# Appendix A. Limits and scaling of the smallest particle removable without breaking a patterned line

## A.1 Model and threshold

A sphere of radius $a$ rests on a flat substrate that also carries a long line of rectangular section, with height $H$, width $w$ and aspect ratio $\Lambda=H/w$. One pressure $q$, the peak load delivered by the sound field, acts on both. The model has four premises, in which $A$, $z$, $a_c$, $C$ and $\sigma_f$ are assumed parameters.

1. Adhesion is a pairwise additive, nonretarded van der Waals attraction with Hamaker constant $A$. Two half-spaces a distance $h$ apart attract with the pressure $A/(6\pi h^3)$, and the gap at contact is $z$.
2. The particle touches the substrate over a circle of fixed radius $a_c$. It rolls about the edge of this circle once the driving moment $Cq\pi a^3$ exceeds the moment of adhesion. The coefficient $C$ is constant, and $C=1$ corresponds to a force $q\pi a^2$ on a lever $a$.
3. The line is a linearly elastic cantilever in plane strain with small deflection, loaded statically and uniformly by $q$ on one face. It breaks when the nominal tensile stress at its root reaches $\sigma_f$.
4. The lengths obey $z\ll a$, $a_c\ll a$, $a_c^2\ll az$ and $w\ll H$.

At a distance $r$ from the axis of the particle the gap is $h=z+r^2/(2a)$, so that $2\pi r\,dr=2\pi a\,dh$. Summing the pressure over rings (the Derjaguin approximation) gives the adhesion force

$$F_0=\int_z^\infty\frac{A}{6\pi h^3}\,2\pi a\,dh=\frac{Aa}{6z^2}.\tag{A1}$$

The particle rolls when $Cq\pi a^3>F_0a_c$, that is, when $q$ exceeds

$$q_r=\frac{Aa_c}{6\pi Cz^2a^2}.\tag{A2}$$

The root of the line carries the moment $qH^2/2$ per unit length, and the section modulus per unit length is $w^2/6$. The root stress is therefore $3q\Lambda^2$, and the line survives below

$$q_f=\frac{\sigma_f}{3\Lambda^2}.\tag{A3}$$

A safe window $q_r<q<q_f$ exists for $a>a_0$, where

$$\boxed{a_0=\frac{H}{w}\sqrt{\frac{Aa_c}{2\pi Cz^2\sigma_f}}\equiv\Lambda L.}\tag{A4}$$

The length $L$ is the threshold radius per unit aspect ratio. The limits of the window stand in the ratio $q_f/q_r=(a/a_0)^2$, so its width is $q_f(1-a_0^2/a^2)$. The width opens as $2q_f(a-a_0)/a_0$ just above threshold and tends to $q_f$ for large particles.

## A.2 Dimensional analysis

The seven quantities $a_0$, $z$, $a_c$, $H$, $w$, $A$ and $\sigma_f$ contain two independent dimensions, length and force. By the Buckingham theorem they form five groups, to which $C$ is added:

$$\frac{a_0}{z}=\Psi\!\left(\frac{a_c}{z},\ \Lambda,\ \frac{w}{z},\ \frac{A}{\sigma_fz^3},\ C\right).$$

The balances of Section A.1 remove $w/z$ and merge three of the other arguments into one:

$$\frac{a_0}{z}=\sqrt{G\gamma},\qquad G=\frac{\Lambda^2A}{2\pi C\sigma_fz^3},\qquad\gamma=\frac{a_c}{z}.\tag{A5}$$

The group $G$ equals the adhesive pressure $A/(6\pi z^3)$ divided by $Cq_f$. Shrinking $H$ and $w$ together leaves $G$ and $a_0$ unchanged, whereas halving $w$ at fixed height doubles $a_0$.

Because $a_0/a_c=\sqrt{G/\gamma}$, the premise $a_c\ll a$ holds at threshold when $G\gg\gamma$. For $G\le\gamma$, Eq. (A4) leaves a window open for every particle larger than its contact radius.

Each of the next five corrections relaxes one premise and keeps the others. The resulting threshold is written $a_{\min}=x\,a_0$.

## A.3 Particle radius against the gap

By premise 1, a thin slice at distance $h$ from the substrate is attracted with the force $A/(2\pi h^4)$ per unit volume. The slice at height $t$ above the lowest point of the sphere has area $\pi t(2a-t)$. For any ratio $a/z$, therefore,

$$F=\frac A2\int_0^{2a}\frac{t(2a-t)}{(z+t)^4}\,dt=\frac{2Aa^3}{3z^2(z+2a)^2}=\frac{F_0}{(1+z/2a)^2}.\tag{A6}$$

The force passes from $F_0(1-z/a+\dots)$ for $a\gg z$ to $(2Aa^3/3z^4)(1-4a/z+\dots)$ for $a\ll z$, and the two leading terms cross at $a=z/2$. In Eq. (A2) the effect is to replace $a$ by $a+z/2$, which gives

$$a_{\min}=a_0-\frac z2.\tag{A7}$$

The threshold shifts by the same length at every aspect ratio. For $a_c\ge z$ the crossover at $a=z/2$ lies below the geometric bound $a>a_c$.

## A.4 Large contact: attraction of the flat

Let the contact be a rigid flat of radius $a_c$, with $h=z$ inside it and $h=z+(r^2-a_c^2)/(2a)$ outside. The outer region again contributes $F_0$, and the flat adds $\pi a_c^2A/(6\pi z^3)$:

$$F=\frac{A(a+b)}{6z^2},\qquad b=\frac{a_c^2}{z}.$$

The moment balance at $q=q_f$ becomes $a^3=a_0^2(a+b)$, or

$$x^3=x+\beta,\qquad\beta=\frac{b}{a_0}=\sqrt{\frac{\gamma^3}{G}}.\tag{A8}$$

This cubic has one positive root. For small $\beta$, putting $x=1+\delta$ gives $2\delta+3\delta^2+\delta^3=\beta$. For large $\beta$, the form $x=\beta^{1/3}(1+x/\beta)^{1/3}$ can be iterated. The results are

$$x=1+\frac\beta2-\frac{3\beta^2}{8}+\dots\quad(\beta\ll1),\qquad x=\beta^{1/3}\left(1+\frac{1}{3\beta^{2/3}}+\dots\right)\quad(\beta\gg1).\tag{A9}$$

In the large-$\beta$ limit $a_{\min}\to a_cG^{1/3}$, which grows as $\Lambda^{2/3}$ and satisfies $a_c\ll a$ when $G^{1/3}\gg1$. The crossover is defined by equal attraction of the flat and its surroundings, $a=b$. There $x=\beta$, and Eq. (A8) gives $\beta=\sqrt2$. In terms of the aspect ratio or of the contact radius it lies at

$$\Lambda_\beta=\frac{b}{\sqrt2\,L},\qquad a_{c,\beta}=z\,(2G)^{1/3}.\tag{A10}$$

## A.5 Small contact: elastic spreading

Let the particle with its flat and the substrate now deform as frictionless elastic half-spaces. Their reduced modulus $E^*$, an assumed parameter, is defined by $1/E^*=(1-\nu_1^2)/E_1+(1-\nu_2^2)/E_2$, with Young's moduli $E_i$ and Poisson ratios $\nu_i$. The force $F_0$ is taken to press them together as an external load, and the pivot moves to the edge of the enlarged contact, of radius $c>a_c$.

Sneddon's relation for an axisymmetric profile of slope $p(r)$ is $F=2E^*\int_0^c p(r)\,r^2(c^2-r^2)^{-1/2}dr$. Here $p=0$ on the flat and $p=r/a$ outside it, so

$$F_0=\frac{2E^*}{3a}\,(2c^2+a_c^2)\sqrt{c^2-a_c^2}.\tag{A11}$$

With $y=c/a_c$, the moment balance at $q=q_f$ reads $x^2=y$. Eliminating $a$ from Eq. (A11) gives

$$(2y^2+1)\sqrt{1-y^{-2}}=2\varepsilon,\qquad\varepsilon=\frac{\ell a_0^2}{a_c^3},\qquad\ell=\frac{A}{8z^2E^*}.\tag{A12}$$

The left side rises monotonically from zero at $y=1$, so the root is unique. Near $y=1$ it equals $3\sqrt{2(y-1)}$ to leading order, whence $y=1+2\varepsilon^2/9$. For large $y$ it expands as $2y^2-3/(4y^2)+\dots$, whence $y^2=\varepsilon+3/(8\varepsilon)+\dots$. Taking $x=\sqrt y$,

$$x=1+\frac{\varepsilon^2}{9}+\dots\quad(\varepsilon\ll1),\qquad x=\varepsilon^{1/4}\left(1+\frac{3}{32\varepsilon^2}+\dots\right)\quad(\varepsilon\gg1).\tag{A13}$$

The fixed-contact result thus has no correction of first order in the compliance $1/E^*$. In the large-$\varepsilon$ limit $a_{\min}\to(Gz)^{3/4}\ell^{1/4}$, which grows as $\Lambda^{3/2}$ and is independent of $a_c$. The asymptotes cross at $\varepsilon=1$, that is, at

$$\Lambda_\varepsilon=\frac1L\sqrt{\frac{a_c^3}{\ell}},\qquad a_{c,\varepsilon}=\sqrt{Gz\ell}.\tag{A14}$$

## A.6 Short lines and tall lines

### Finite aspect ratio

Let $s$ be the depth below the top of the line and $\xi$ the distance from its midplane, with $\eta=2\xi/w$ and the loaded face at $\eta=1$. With tension positive, the stresses

$$\sigma_{ss}=q\left(\frac{3s^2\eta}{w^2}-\frac{\eta^3}{2}+\frac{3\eta}{10}\right),\quad\sigma_{s\xi}=\frac{3qs}{2w}(1-\eta^2),\quad\sigma_{\xi\xi}=-\frac q4(2+3\eta-\eta^3)$$

satisfy equilibrium, the compatibility condition $\nabla^2(\sigma_{ss}+\sigma_{\xi\xi})=0$ and the loading of both faces. They leave the top free of resultant force and moment. If the root is taken to carry the tractions of this field, the tensile stress at its loaded edge is $q(3\Lambda^2-1/5)$, and

$$x=\sqrt{1-\frac{1}{15\Lambda^2}}=1-\frac{1}{30\Lambda^2}+\dots\tag{A15}$$

For $\Lambda\ge1$ the shift is at most 3.4%, so this correction produces no crossover in that range.

### Finite frequency

Let the load oscillate with amplitude $q$ at frequency $f=\omega/2\pi$, and let the particle still obey premise 2 at the peak of the load. The line is treated as an undamped Euler–Bernoulli plate of rigidity $D=E'w^3/12$ and mass $\rho w$ per unit area. The plane-strain modulus $E'$ and the effective density $\rho$, which includes the liquid moving with the line, are assumed parameters.

In units of $qH^4/D$, the deflection $u$ at fractional height $\zeta$ obeys

$$u''''-k^4u=1,\qquad k^4=\frac{12\rho\omega^2H^4}{E'w^2}.$$

The solution clamped at $\zeta=0$ is

$$u=\frac{\cosh k\zeta+\cos k\zeta-2}{2k^4}+B_1(\cosh k\zeta-\cos k\zeta)+B_2(\sinh k\zeta-\sin k\zeta).$$

The free-end conditions $u''(1)=u'''(1)=0$ give $B_1=\sinh k\sin k/[2k^4(1+\cos k\cosh k)]$. The root moment $qH^2u''(0)=2k^2B_1qH^2$ exceeds its static value by the factor

$$\Phi=\frac{2\sinh k\,\sin k}{k^2(1+\cos k\cosh k)}.\tag{A16}$$

The denominator first vanishes at $k_1$ = 1.875, which defines the resonance frequency $f_1=(k_1^2w/2\pi H^2)\sqrt{E'/12\rho}$. Below it $q_f$ is divided by $\Phi$, so $x=\sqrt\Phi$. The expansions $\sinh k\sin k=k^2(1-k^4/90+\dots)$ and $1+\cos k\cosh k=2(1-k^4/12+\dots)$ give the low-frequency limit, and the simple pole at $k_1$ gives the other:

$$x=1+\frac{13k_1^4}{360}\frac{f^2}{f_1^2}+\dots\quad(f\ll f_1),\qquad x\simeq\sqrt{\frac{K}{1-f^2/f_1^2}}\quad(f\to f_1^-).\tag{A17}$$

Here $K=8\sinh k_1\sin k_1/[k_1^3(\sin k_1\cosh k_1-\cos k_1\sinh k_1)]$ = 0.891. With $w$, $E'$ and $\rho$ held fixed, $f_1\propto\Lambda^{-2}$, so a line reaches resonance at the aspect ratio $\Lambda_f=\Lambda\sqrt{f_1/f}$.

The static tip deflection $qH^4/(8D)$, evaluated at $q_f$, is the fraction $\sigma_f\Lambda/(2E')$ of the height. The premise of small deflection therefore requires $\Lambda\ll2E'/\sigma_f$.

## A.7 Map of the regimes

For a slender line under static load, the three contact regimes give power laws with the following exponents.

| Regime | $a_{\min}$ | $\Lambda$ | $a_c$ | $A$ | $z$ | $C\sigma_f$ | $E^*$ |
|---|---|---|---|---|---|---|---|
| Rigid flat, $\beta\gg1$ | $a_cG^{1/3}$ | 2/3 | 1 | 1/3 | −1 | −1/3 | 0 |
| Fixed contact, $\beta,\varepsilon\ll1$ | $\sqrt{Gza_c}$ | 1 | 1/2 | 1/2 | −1 | −1/2 | 0 |
| Elastic contact, $\varepsilon\gg1$ | $(Gz)^{3/4}\ell^{1/4}$ | 3/2 | 0 | 1 | −2 | −3/4 | −1/4 |

Since $\beta\propto1/\Lambda$ and $\varepsilon\propto\Lambda^2$, the linear law (A4) occupies the interval $\Lambda_\beta\ll\Lambda\ll\Lambda_\varepsilon$. Its extent,

$$\frac{\Lambda_\varepsilon}{\Lambda_\beta}=\sqrt{\frac{2z^2}{a_c\ell}}=4z^2\sqrt{\frac{E^*}{Aa_c}},\tag{A18}$$

is set by the contact and is independent of $C$ and $\sigma_f$.

## A.8 Amorphous carbon lines with alumina particles

The lines have $w$ = 20 nm and $H$ = 100 nm, so $\Lambda$ = 5. They and the alumina particles are represented by a model system with the assumed values below, and all results of this section belong to that model.

| Assumed parameter | Value |
|---|---|
| Hamaker constant $A$ | 1.0 × 10⁻¹⁹ J |
| Gap $z$ | 0.4 nm |
| Contact radius $a_c$ | 1 nm |
| Moment coefficient $C$ | 0.2 |
| Root failure stress $\sigma_f$ | 200 MPa |
| Reduced contact modulus $E^*$ | 50 GPa |
| Plane-strain modulus $E'$ | 100 GPa |
| Effective density $\rho$ | 10000 kg/m³ |
| Frequency $f$ | 1 MHz |

These values give $G$ = 155, $\gamma$ = 2.5 and $L$ = 1.58 nm. The line breaks at $q_f$ = 2.67 MPa, with a tip deflection of 0.50% of its height. The threshold radius is **$a_0$ = 7.88 nm**, a diameter of 15.8 nm.

A particle of radius 15 nm rolls at 0.737 MPa and has a window extending from there to $q_f$. One of radius 5 nm needs 6.63 MPa, which would load the root to 497 MPa, above $\sigma_f$.

The control parameters are $\beta$ = 0.317, $\varepsilon$ = 0.0971 and $f/f_1$ = 9.79 × 10⁻⁴, with $f_1$ = 1.02 GHz. Each correction, taken alone, changes the threshold as follows.

| Correction | Leading term | Its value | Unexpanded $x-1$ | $a_{\min}$ (nm) |
|---|---|---|---|---|
| Finite $a/z$ | $-z/(2a_0)$ | −0.0254 | −0.0254 | 7.68 |
| Attraction of the flat | $\beta/2$ | 0.159 | 0.131 | 8.92 |
| Elastic spreading | $\varepsilon^2/9$ | 0.00105 | 0.00105 | 7.89 |
| Finite $\Lambda$ | $-1/(30\Lambda^2)$ | −0.00133 | −0.00133 | 7.87 |
| Finite frequency | $13k^4/360$ | 4.28 × 10⁻⁷ | 4.28 × 10⁻⁷ | 7.88 |

The attraction of the flat is the largest of the five, and each of the last three is below one percent.

At the given line geometry, the contact radius lies between its crossovers $a_{c,\varepsilon}$ = 0.312 nm and $a_{c,\beta}$ = 2.71 nm. At the given width, contact radius and effective density, the crossovers in aspect ratio are $\Lambda_\beta$ = 1.12, $\Lambda_\varepsilon$ = 16.0 and $\Lambda_f$ = 160. The given line lies between the first two. The thresholds for other heights at the same width are:

| $\Lambda$ | $a_0$ (nm) | With the flat, Eq. (A8) (nm) | With spreading, Eq. (A12) (nm) |
|---|---|---|---|
| 3 | 4.73 | 5.68 | 4.73 |
| 10 | 15.8 | 16.9 | 16.0 |
| 20 | 31.5 | 32.7 | 36.6 |
| 50 | 78.8 | 80.1 | 139 |

Because $\Lambda_\beta$ is below 2, slender lines of this model do not reach the $\Lambda^{2/3}$ branch. As the lines grow taller at fixed $\rho$, the linear law gives way to the $\Lambda^{3/2}$ law near a height of 321 nm, before resonance is reached at 3.20 µm.

The plot below shows the static threshold against $\Lambda$, with $A$, $z$, $a_c$, $C$, $\sigma_f$ and $E^*$ held at their assumed values and each of the two contact corrections taken alone. The attraction of the flat matters most for short lines, but the curve still lies above its $\Lambda^{2/3}$ asymptote at $\Lambda_\beta$ = 1.12, where the line is no longer slender. The curve with elastic spreading follows the linear law at small $\Lambda$ and turns onto the $\Lambda^{3/2}$ asymptote around $\Lambda_\varepsilon$ = 16.0.

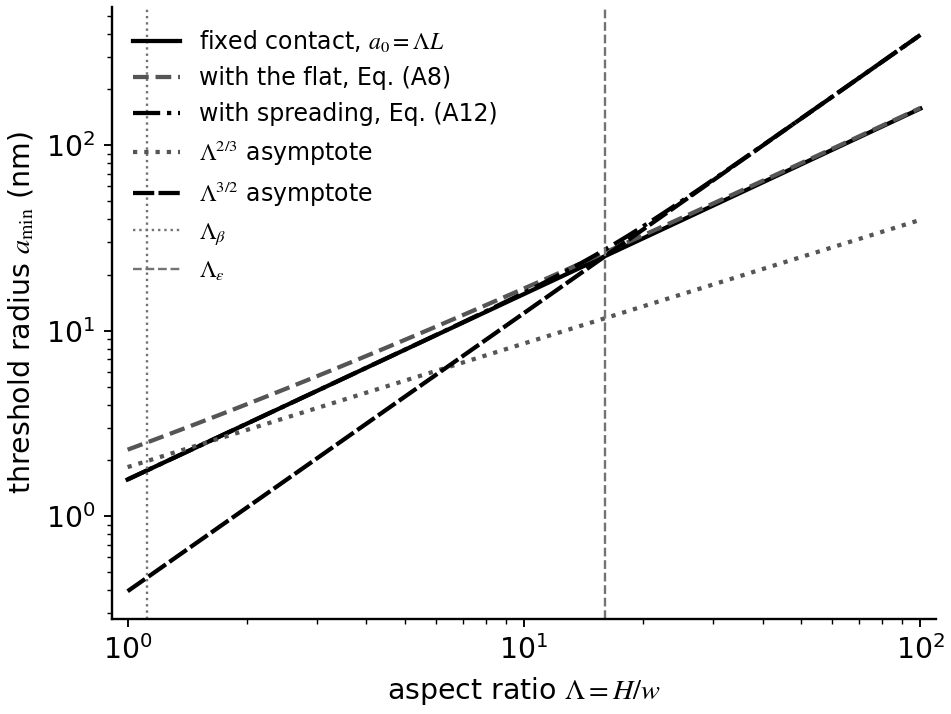

